Greenwood error of a censored gate-survival curve: limits and scaling

Problem. N SiC MOSFETs are held at constant gate stress. A package failure censors a device, removing it from observation. Estimate the probability S(t) that a gate survives beyond time t, and find the error of the estimate, its limits and its crossovers.

Premises. Devices are independent and identically distributed, and gate and package lifetimes are independent. Time is divided into short steps ending at tⱼ. In step j, nⱼ devices are at risk and dⱼ gates fail. Censored devices leave at the end of a step.

(a) Estimate and variance

Let hⱼ be the probability that a gate entering step j intact fails there. The likelihood is proportional to Π hⱼ^dⱼ (1 − hⱼ)^(nⱼ − dⱼ), which peaks at ĥⱼ = dⱼ/nⱼ. With products and sums over tⱼ ≤ t,

Ŝ = Π (1 − dⱼ/nⱼ).   (1)

Given the earlier history, dⱼ is binomial. Hence ĥⱼ − hⱼ has zero mean and variance hⱼ(1 − hⱼ)/nⱼ, and errors of different steps are uncorrelated. For large nⱼ, the linearised error of ln(1 − ĥⱼ) is −(ĥⱼ − hⱼ)/(1 − hⱼ), with variance hⱼ/[nⱼ(1 − hⱼ)]. Inserting ĥⱼ, summing and using δŜ = Ŝ δ(ln Ŝ) gives Greenwood's formula, for nⱼ > dⱼ:

Var Ŝ ≈ Ŝ² Σ dⱼ/[nⱼ(nⱼ − dⱼ)].   (2)

(b) Dimensional analysis

Assume Weibull survival laws with a common shape β: S = exp[−(t/η)^β] for gates and exp[−(t/θ)^β] for packages. The variance is dimensionless, so the times t, η and θ enter through two ratios. Define

x = (t/η)^β,  r = (η/θ)^β,  k = 1 + r.

Here r is the ratio of package hazard to gate hazard. The expected number at risk is n = N e^(−kx), and n dx gate failures are expected in dx. For large N and vanishing step length, the sum in (2) approaches ∫dx/n, taken from 0 to x:

ε² ≡ Var Ŝ/S² = (e^(kx) − 1)/(Nk).   (3)

(c) Short and long times

For kx ≪ 1, expanding the exponential gives

ε² = (x/N)(1 + kx/2 + …).

The failed fraction 1 − S then has the squared relative error

ε²/(e^x − 1)² = [1 + (r − 1)x/2 + …]/(Nx).

Censoring first enters through the correction term.

For kx ≫ 1, rewrite (3) as

ε² = (1 − e^(−kx))/(kn).

The leading term 1/(kn) is set by the devices still at risk, and the relative correction is −e^(−kx). The crossover lies at x = 1/k.

(d) Weak and strong censoring

Dividing (3) by its value at r = 0 gives the variance inflation

Q = (e^(kx) − 1)/[k(e^x − 1)].

For r ≪ 1 and rx ≪ 1, expansion in r gives

Q = 1 + r[x/(1 − e^(−x)) − 1] + ….

For r ≫ 1 and rx ≫ 1, expanding 1/k and dropping the relative term e^(−kx) gives

Q = e^(kx)(1 − 1/r + …)/[r(e^x − 1)].

As x → 0 at fixed rx, Q → (e^(rx) − 1)/(rx). For rare gate failures, the crossover to strong inflation therefore lies at rx = 1, that is, t = θ.

(e) Sample size

By (3), ε scales as N^(−1/2). Without censoring, the terms of (2), equal to 1/(nⱼ − dⱼ) − 1/nⱼ, telescope and give Var Ŝ ≈ Ŝ(1 − Ŝ)/N. The binomial mean of this expression is (1 − 1/N)S(1 − S)/N, so its relative bias is −1/N.

With censoring, a device shows a gate failure by x with probability p = (1 − e^(−kx))/k. The probability of seeing none is P₀ = (1 − p)^N, and for kx ≪ 1

ln P₀ = −Nx(1 − rx/2 + …).

In that event (2) returns zero although S < 1. The large-sample regime thus requires Np ≫ 1 as well as n ≫ 1. For N ≫ k, its edges Np = 1 and n = 1 lie at x ≈ 1/N and x = (ln N)/k.

(f) Weibull shape

Since x = −ln S, the standard error of x is ε. To first order δx/x = β δt/t, so the lifetime read at a fixed survival level has the relative error

ρ = ε/(βx).

At fixed x and r it scales as 1/β. With y = kx,

ρ² = k(e^y − 1)/(Nβ²y²),

which is least where y = 2(1 − e^(−y)), at y = 1.59.

At fixed η/θ, the shape also acts through r = e^(βL), with L = ln(η/θ). For β|L| ≪ 1, r = 1 + βL + …. Beyond the crossover β|L| = 1, r tends to zero if θ > η and grows without bound if θ < η.

(g) Numbers

Take N = 200 and a model MOSFET with the assumed parameters β = 2, η = 5000 s and θ = 4000 s, so that r = 1.56. All values below belong to this model.

t (s) | S | n | standard error Sε | Q | ρ (%)
1500 | 0.914 | 159 | 0.0206 | 1.07 | 12.5
2500 | 0.779 | 105 | 0.0326 | 1.23 | 8.37
3500 | 0.613 | 57.0 | 0.0429 | 1.55 | 7.14
5000 | 0.368 | 15.4 | 0.0562 | 2.72 | 7.64

The edges of the large-sample regime lie near 354 s and 7190 s. Between them, the crossover kx = 1 falls at 3120 s. The relative lifetime error is least at 3940 s, where ρ = 7.03 %.

At 5000 s, package failures enlarge the standard error by the factor √Q = 1.65. Recovering the uncensored precision there takes 2.72 times as many devices.

Censoring raises the least relative lifetime error from 4.39 % to 7.03 % and moves it from 6310 s to 3940 s. The plot shows ρ against t for N = 200, β = 2 and η = 5000 s, with package failures (r = 1.56) and without them (r = 0). Around kx = 1, the censored curve passes from the short-time limit, ε² = x/N, to the long-time limit, ε² = 1/(kn), which turns upward as the devices at risk run out.

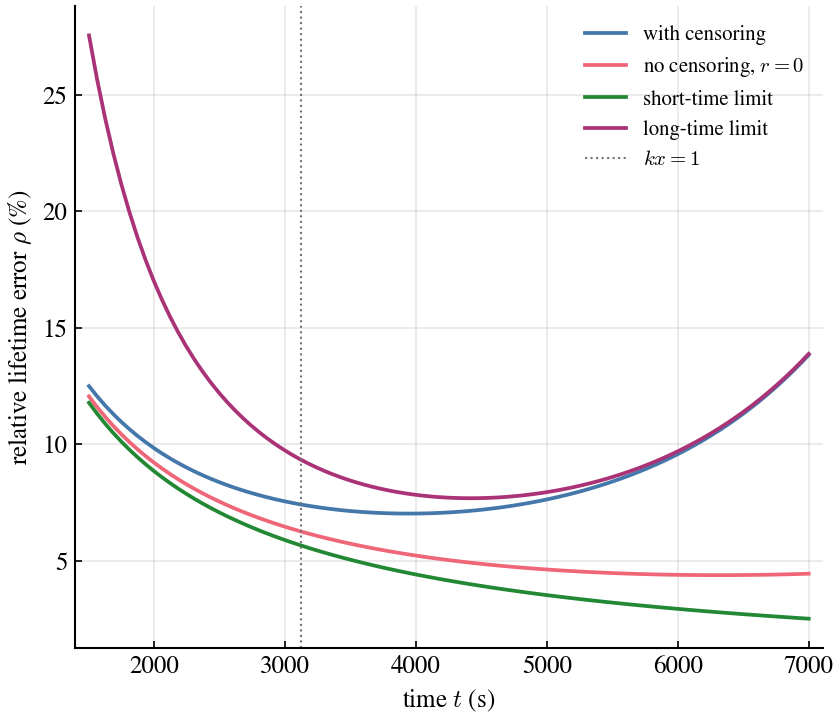

